# Testing what keeps a gap open above the ordering temperature

A half-filled square-lattice Hubbard model has hopping $t$ and on-site repulsion $U=12t$. In static mean-field theory, each site can carry a moment (the difference between its up and down occupations), restricted to point up or down. This restriction permits order at finite temperature; freely rotating moments in two dimensions would have none. The plotted size $m$ is calculated for perfectly staggered moments. $C$ is the average product of neighbouring moment signs, and $\tau$ is temperature in energy units. The black bar comes from self-consistent solutions.

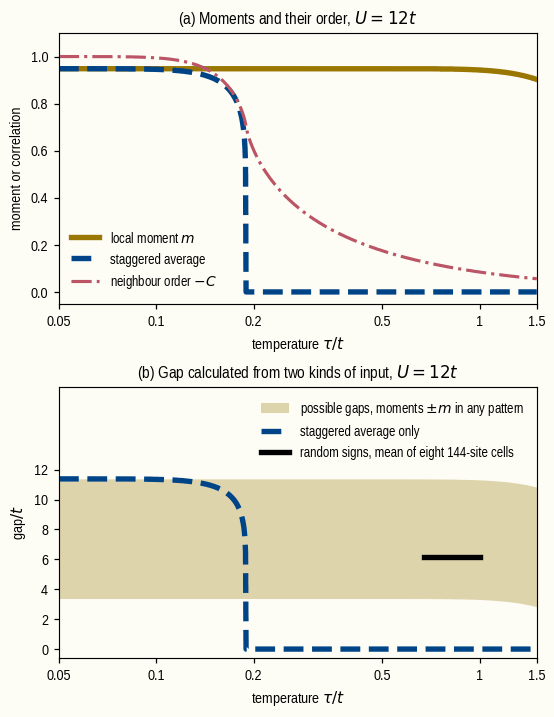

## Exercise

Suppose a gap is found above the ordering temperature. Two explanations are proposed:

- **A:** The gap needs mostly antiparallel neighbours, even without long-range order.
- **B:** Each site keeps a moment large enough to hold the gap open, whatever its neighbours' signs.

1. Plan a calculation to separate A from B. Choose between $\tau=0.2t$ and $\tau=t$, using the fraction of antiparallel bonds.
2. State which gap would count against each explanation at your temperature.
3. Use the black bar to judge A. Does the pattern still matter?

## Solution

**1. Temperature and procedure.** A bond contributes $+1$ to $C$ if parallel and $-1$ if antiparallel, so the antiparallel fraction is $(1-C)/2$.

At $0.2t$, the dash-dotted curve gives $-C\approx0.6$, hence a fraction of $(1+0.6)/2=0.8$. Long-range order has gone, but four bonds in five still suit A. A gap here would fit both explanations.

At $t$, $-C\approx0.1$ and the fraction is about $0.55$, close to the random value of one half. The olive curve has hardly moved, so heat alone does not destroy the moments. Choose $\tau=t$; whether they also survive disorder is the open question.

Generate many sign patterns with this $C$. Solve each self-consistently, leaving every moment free to shrink, and check that $C$ has not drifted. Record the smallest moment and the gap, and only then average the gaps.

**2. Decision rule.** Without hopping, the smallest local splitting is $Um_{\min}$, where $m_{\min}$ is the smallest moment. Hopping can reduce it by at most the bandwidth, $8t$:

$$
\text{gap}\geq 12t\,m_{\min}-8t.
$$

A gap near zero would count against B: it requires some moment to have shrunk to about $2/3$ or less. A clearly open gap would count against A. If every moment keeps the olive curve's $0.94$, the gap is at least $3.3t$, the shaded band's lower edge.

**3. Verdict.** The black bar comes from random signs, with about half the bonds antiparallel. It lies well above zero, so A fails within this model. B survives: the smallest moment in these patterns is $0.94$.

The pattern still sets the gap's size. Compare the bar with the upper edge, the gap for perfectly staggered moments: nearly half has been lost, although the moments remain large.

The bar's exact height belongs to 144-site cells. Larger cells contain larger parallel patches, which lower the gap, so the plan should include several cell sizes.